# Matrix elements of periodic operators, umklapp, and the chirality factor of graphene

**Conventions.** A crystal of $N$ primitive cells obeys periodic boundary conditions. Its Bloch states are

$$\psi_{n\mathbf k}(\mathbf r)=\frac{1}{\sqrt N}\,e^{i\mathbf k\cdot\mathbf r}\,u_{n\mathbf k}(\mathbf r),\qquad \int_{\rm cell}|u_{n\mathbf k}|^2\,d\mathbf r=1,$$

where $u_{n\mathbf k}$ has the period of the lattice. The vectors $\mathbf k$ and $\mathbf k'$ lie in one chosen primitive cell of the reciprocal lattice. The vector $\mathbf q$ is any wave vector allowed by the boundary conditions, $\mathbf R$ is a lattice vector and $\mathbf G$ a reciprocal lattice vector. An operator $O$ is called lattice-periodic if it commutes with every lattice translation. Brackets $\langle u|v\rangle$ between periodic functions denote integrals over one cell.

## Problem 1: Which elements vanish?

Let $O$ be lattice-periodic. Find the condition on $\mathbf k$ under which

$$M=\langle n\mathbf k|\,O\,e^{i\mathbf q\cdot\mathbf r}\,|m\mathbf k'\rangle$$

can differ from zero. Apply it to a ring of 8 cells with lattice constant $a$, for $k'=3\cdot 2\pi/8a$ and $q=2\cdot 2\pi/8a$.

**Solution.** Define the translation $T_{\mathbf R}$ by $T_{\mathbf R}\psi(\mathbf r)=\psi(\mathbf r+\mathbf R)$. It is unitary, and it acts on the three ingredients as

$$T_{\mathbf R}\psi_{n\mathbf k}=e^{i\mathbf k\cdot\mathbf R}\psi_{n\mathbf k},\qquad T_{\mathbf R}\,O\,T_{\mathbf R}^{-1}=O,\qquad T_{\mathbf R}\,e^{i\mathbf q\cdot\mathbf r}\,T_{\mathbf R}^{-1}=e^{i\mathbf q\cdot\mathbf R}e^{i\mathbf q\cdot\mathbf r}.$$

A unitary operator applied to both sides of a scalar product leaves it unchanged. Therefore

$$M=e^{i(\mathbf k'+\mathbf q-\mathbf k)\cdot\mathbf R}\,M\quad\text{for every }\mathbf R .$$

If the phase factor differs from 1 for a single $\mathbf R$, then $M=0$. The factor equals 1 for all $\mathbf R$ when $\mathbf k'+\mathbf q-\mathbf k$ is a reciprocal lattice vector. The selection rule is

$$\boxed{\,M=0\ \text{ unless }\ \mathbf k=\mathbf k'+\mathbf q-\mathbf G\,}$$

For given $\mathbf k'$ and $\mathbf q$, one $\mathbf G$ brings $\mathbf k'+\mathbf q$ back into the chosen primitive cell. The process is called normal if $\mathbf G=0$ and umklapp if $\mathbf G\neq0$.

On the ring, write $k=j\cdot2\pi/8a$ and choose $j=-3,\dots,4$. The sum $3+2=5$ lies outside this range. Subtracting $G=2\pi/a$, which is 8 steps, gives $j=-3$. The electron is scattered from $j=3$ to $j=-3$ by an umklapp process.

## Problem 2: What is left of the element?

For $\mathbf k=\mathbf k'+\mathbf q-\mathbf G$, reduce $M$ to an integral over one cell. Treat $O$ as an operator that may contain derivatives. Then express the result for $O=1$ through a single overlap.

**Solution.** Insert the Bloch form and use $\mathbf k'+\mathbf q=\mathbf k+\mathbf G$:

$$M=\frac1N\int_{\rm crystal}u_{n\mathbf k}^*\;e^{-i\mathbf k\cdot\mathbf r}\,O\,e^{i\mathbf k\cdot\mathbf r}\;e^{i\mathbf G\cdot\mathbf r}u_{m\mathbf k'}\,d\mathbf r .$$

Define $O_{\mathbf k}=e^{-i\mathbf k\cdot\mathbf r}\,O\,e^{i\mathbf k\cdot\mathbf r}$. Under a translation the two exponentials acquire the factors $e^{-i\mathbf k\cdot\mathbf R}$ and $e^{i\mathbf k\cdot\mathbf R}$, which cancel. So $O_{\mathbf k}$ is lattice-periodic, the integrand has the period of the lattice, and all $N$ cells contribute equally:

$$\boxed{\,M=\int_{\rm cell}u_{n\mathbf k}^*\,O_{\mathbf k}\,e^{i\mathbf G\cdot\mathbf r}\,u_{m\mathbf k'}\,d\mathbf r\,}$$

Two cases show what the subscript does.

- If $O$ is multiplication by a periodic function, it commutes with the exponentials and $O_{\mathbf k}=O$.
- If $O$ is the momentum operator $\mathbf p=-i\hbar\nabla$, the derivative also acts on $e^{i\mathbf k\cdot\mathbf r}$ and $O_{\mathbf k}=\mathbf p+\hbar\mathbf k$.

For $O=1$, extend the labels beyond the chosen cell by $\psi_{n,\mathbf k+\mathbf G}=\psi_{n\mathbf k}$. This convention means $u_{n,\mathbf k+\mathbf G}=e^{-i\mathbf G\cdot\mathbf r}u_{n\mathbf k}$. The factor $e^{i\mathbf G\cdot\mathbf r}$ can then be moved into the left-hand function:

$$\langle n\mathbf k|e^{i\mathbf q\cdot\mathbf r}|m\mathbf k'\rangle=\langle u_{n,\mathbf k'+\mathbf q}|u_{m\mathbf k'}\rangle .$$

A small $\mathbf q$ that happens to cross the boundary of the chosen cell therefore needs no separate treatment.

## Problem 3: How does the form factor start at small q?

Take $O=1$ and stay within one band. Let the band be non-degenerate near $\mathbf k$ and let $u_{\mathbf k}$ be chosen smooth there. Expand $|F|^2=|\langle u_{\mathbf k}|u_{\mathbf k+\mathbf q}\rangle|^2$ to second order in $\mathbf q$, and find where the missing weight goes.

**Solution.** Write $\partial_a=\partial/\partial k_a$ and sum over repeated indices. The overlap is

$$F=1+q_a\langle u|\partial_au\rangle+\tfrac12q_aq_b\langle u|\partial_a\partial_bu\rangle+O(q^3).$$

Differentiating $\langle u|u\rangle=1$ once and twice gives

$$\mathrm{Re}\,\langle u|\partial_au\rangle=0,\qquad \mathrm{Re}\,\langle u|\partial_a\partial_bu\rangle=-\mathrm{Re}\,\langle\partial_au|\partial_bu\rangle .$$

The first relation removes the linear term of $|F|^2$. Two quadratic terms remain: the squared modulus of the linear term of $F$, and twice the real part of its quadratic term. Together they give

$$\boxed{\,|F|^2=1-g_{ab}\,q_aq_b+O(q^3)\,},\qquad g_{ab}=\mathrm{Re}\big[\langle\partial_au|\partial_bu\rangle-\langle\partial_au|u\rangle\langle u|\partial_bu\rangle\big].$$

The tensor $g_{ab}$ is the quantum metric of the band. A change of phase $u_{\mathbf k}\to e^{i\chi(\mathbf k)}u_{\mathbf k}$ leaves $|F|^2$ unchanged for every $\mathbf q$, so it also leaves $g_{ab}$ unchanged.

The functions $u_{m\mathbf k}$ of all bands at one $\mathbf k$ form a complete set of periodic functions. Hence $\sum_m|\langle u_{m\mathbf k}|u_{n,\mathbf k+\mathbf q}\rangle|^2=1$, and

$$\sum_{m\ne n}|\langle u_{m\mathbf k}|u_{n,\mathbf k+\mathbf q}\rangle|^2=g_{ab}\,q_aq_b+O(q^3).$$

The weight lost by the intraband element reappears in the interband elements.

## Problem 4: Which Bloch states does a graphene channel have?

Model graphene by one orbital per site, orthonormal and so compact that $e^{i\mathbf q\cdot\mathbf r}$ takes its value at the site. Sublattice A sits at $\mathbf R$ and sublattice B at $\mathbf R+\boldsymbol\tau$. Nearest neighbours at distance $d$ are coupled by $-t$ with $t>0$, and the site energy is zero. The vectors from an A site to its neighbours are

$$\boldsymbol\delta_1=d(1,0)=\boldsymbol\tau,\qquad \boldsymbol\delta_{2,3}=d\left(-\tfrac12,\pm\tfrac{\sqrt3}2\right).$$

Find the states near $\mathbf K=(0,\,4\pi/3\sqrt3d)$.

**Solution.** Write a Bloch state as $N^{-1/2}\sum_{\mathbf R,s}e^{i\mathbf k\cdot(\mathbf R+\boldsymbol\tau_s)}c_s(\mathbf k)\,|\mathbf R,s\rangle$, with $\boldsymbol\tau_A=0$ and $\boldsymbol\tau_B=\boldsymbol\tau$. The amplitudes $c_A,c_B$ take the role of $u_{\mathbf k}$. They are eigenvectors of

$$H(\mathbf k)=\begin{pmatrix}0&-tf\\-tf^*&0\end{pmatrix},\qquad f(\mathbf k)=\sum_{j=1}^3e^{i\mathbf k\cdot\boldsymbol\delta_j}.$$

At $\mathbf K$ the three phases are $0$ and $\pm2\pi/3$, so $f(\mathbf K)=1+2\cos(2\pi/3)=0$. From here on, measure $\mathbf k=k(\cos\varphi,\sin\varphi)$ from $\mathbf K$. To first order,

$$f=i\sum_j(\mathbf k\cdot\boldsymbol\delta_j)\,e^{i\mathbf K\cdot\boldsymbol\delta_j}=\frac{3d}{2}\,i\,(k_x+ik_y)=\frac{3d}{2}\,i\,k\,e^{i\varphi}.$$

With $\lambda=+1$ for the upper band and $\lambda=-1$ for the lower one, the energies and amplitudes are

$$E_\lambda=\lambda\,\frac{3td}{2}\,k,\qquad c_\lambda=\frac1{\sqrt2}\begin{pmatrix}1\\ \lambda\,i\,e^{-i\varphi}\end{pmatrix}.$$

Insertion confirms this: the first row of $Hc_\lambda$ is $\tfrac{3td}{2}k\,(-ie^{i\varphi})(\lambda ie^{-i\varphi})/\sqrt2=E_\lambda/\sqrt2$. The direction of $\mathbf k$ is stored in the relative phase of the two sublattices.

## Problem 5: What is the chirality factor, and what is its metric?

An electron near $\mathbf K$, described by the first-order states of Problem 4, goes from $\mathbf k'$ to $\mathbf k$ through a potential component with $\mathbf q=\mathbf k-\mathbf k'$, so $\mathbf G=0$. Let $\theta=\varphi-\varphi'$.

1. Find $|F|^2$ within a band and between the bands.
2. Compare it with the quantum metric, for a carrier density of 10¹² cm⁻² and a tangential $q$ of 0.02 nm⁻¹.
3. Find its effect on the transport scattering rate for elastic scattering, if the squared potential component does not depend on angle.

**Solution.** *Part 1.* The overlap of the amplitudes is $F=\tfrac12(1+\lambda\lambda'e^{i\theta})$. Its square is $\tfrac12(1+\lambda\lambda'\cos\theta)$, which gives

$$\boxed{\,|F|^2_{\rm intra}=\cos^2\frac\theta2\,},\qquad |F|^2_{\rm inter}=\sin^2\frac\theta2 .$$

The two add up to 1, as completeness requires. Intraband backscattering, $\theta=\pi$, has zero amplitude.

*Part 2.* The amplitudes depend on $\mathbf k$ through $\varphi$ alone. Their derivatives give $\langle\partial_ac|\partial_bc\rangle=\tfrac12\,\partial_a\varphi\,\partial_b\varphi$ and $\langle c|\partial_ac\rangle=-\tfrac i2\,\partial_a\varphi$. Hence

$$g_{ab}=\left(\tfrac12-\tfrac14\right)\partial_a\varphi\,\partial_b\varphi=\tfrac14\,\partial_a\varphi\,\partial_b\varphi,\qquad g_{ab}\,q_aq_b=\frac{q_\perp^2}{4k^2},$$

where $q_\perp$ is the component of $\mathbf q$ perpendicular to $\mathbf k$. To second order in $q$, a component along $\mathbf k$ costs no overlap. The metric grows as $1/k^2$ towards the point $\mathbf K$, where the bands touch and the premise of a non-degenerate band ends.

With two spins and two valleys, the density is $n=4\,\pi k_F^2/(2\pi)^2$, so $k_F=\sqrt{\pi n}$. The numbers are:

- Fermi wave vector: 0.177 nm⁻¹
- tangential metric component $1/4k_F^2$: 7.96 nm²
- lost weight from the metric, $q^2/4k_F^2$: 0.00318
- lost weight from the full factor, $\sin^2(\theta/2)$ with $\tan\theta=q/k_F$: 0.00315

The tangential $q$ is varied in the plot at a fixed density of 10¹² cm⁻², and the lost weight is drawn both from the metric and from the full factor. The two curves start together, then the metric increasingly overestimates the loss. At $q=k_F$ it gives 1/4, while the full factor gives 0.146.

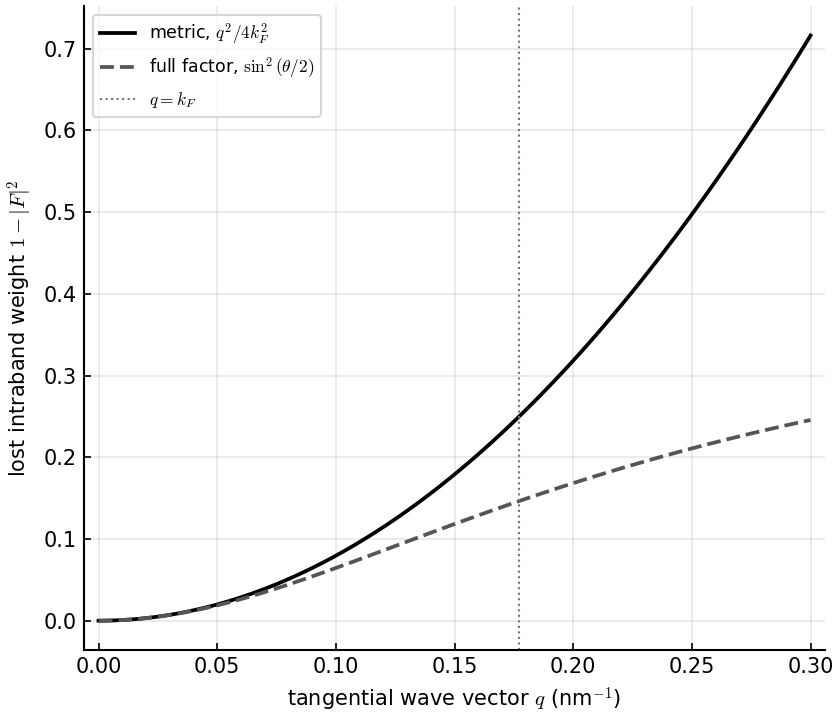

*Part 3.* For elastic scattering in an isotropic band, the transport rate weights each angle by $1-\cos\theta$. The chirality factor multiplies the rate by

$$\frac{\int_0^{2\pi}(1-\cos\theta)\cos^2(\theta/2)\,d\theta}{\int_0^{2\pi}(1-\cos\theta)\,d\theta}=\frac{\pi/2}{2\pi}=\frac14 .$$

The factor removes weight at the large angles that relax the current most.

## Problem 6: Does umklapp restore backscattering from oxide charge?

A potential in a graphene transistor also has Fourier components with $\mathbf q=\mathbf k-\mathbf k'+\mathbf G$ and $\mathbf G\ne0$. By Problem 1 they connect the same two states.

1. Find their intraband form factor.
2. Bound their backscattering amplitude for a point charge at height $z$ above the sheet. Take a uniform dielectric without screening, an assumed bond length of 0.14 nm and the density of Problem 5. The assumed heights are 0.2, 0.5 and 1 nm.

**Solution.** *Part 1.* In the site model the cell integral of Problem 2 becomes $F_{\mathbf G}=\sum_sc_s^*(\mathbf k)\,e^{i\mathbf G\cdot\boldsymbol\tau_s}c_s(\mathbf k')$. The lattice vectors $\boldsymbol\delta_1-\boldsymbol\delta_2$ and $\boldsymbol\delta_1-\boldsymbol\delta_3$ have the reciprocal vectors

$$\mathbf b_{1,2}=\frac{2\pi}{3d}\,(1,\mp\sqrt3).$$

For $\mathbf G=m_1\mathbf b_1+m_2\mathbf b_2$ this means $\mathbf G\cdot\boldsymbol\tau=2\pi(m_1+m_2)/3$. The phase adds to $\theta$:

$$\boxed{\,|F_{\mathbf G}|^2=\cos^2\!\left(\frac\theta2+\frac{\pi(m_1+m_2)}3\right)}$$

At $\theta=\pi$ this equals $\sin^2[\pi(m_1+m_2)/3]$. It is $3/4$ if $m_1+m_2$ is not a multiple of 3, and zero otherwise. An umklapp component can thus turn the electron back, because it acts with different phases on the two sublattices.

*Part 2.* The potential in the sheet is proportional to $1/\sqrt{\rho^2+z^2}$, where $\rho$ is the distance in the plane. The identity

$$\frac1{\sqrt{\rho^2+z^2}}=\int_0^\infty e^{-Qz}J_0(Q\rho)\,dQ$$

shows that its two-dimensional Fourier components obey $|V(Q)|\propto e^{-Qz}/Q$, which decreases with $Q$.

The squared length of $\mathbf G$ is $(2\pi/3d)^2[(m_1+m_2)^2+3(m_1-m_2)^2]$. The two sums in the bracket have equal parity, so the smallest nonzero bracket is 4 and the shortest nonzero length is $G_1=4\pi/3d$, here 29.9 nm⁻¹. For states on the Fermi circle $|\mathbf k-\mathbf k'|\le2k_F$, and every umklapp component has $Q\ge Q_1=G_1-2k_F$. Relative to the normal component $V(2k_F)$, whose own form factor vanishes at $\theta=\pi$, each umklapp contribution is bounded by

$$\frac{|V(Q)\,F_{\mathbf G}|}{|V(2k_F)|}\le\frac{\sqrt3}2\,\frac{2k_F}{Q_1}\,e^{-(Q_1-2k_F)z}.$$

| Height $z$ (nm) | Bound per umklapp component |
|---|---|
| 0.2 | 3.01 × 10⁻⁵ |
| 0.5 | 4.71 × 10⁻⁹ |
| 1 | 2.14 × 10⁻¹⁵ |

In this model, umklapp lifts the chirality zero in principle, while the distance between charge and channel suppresses each such contribution exponentially. The factor $\cos^2(\theta/2)$ belongs to the normal component.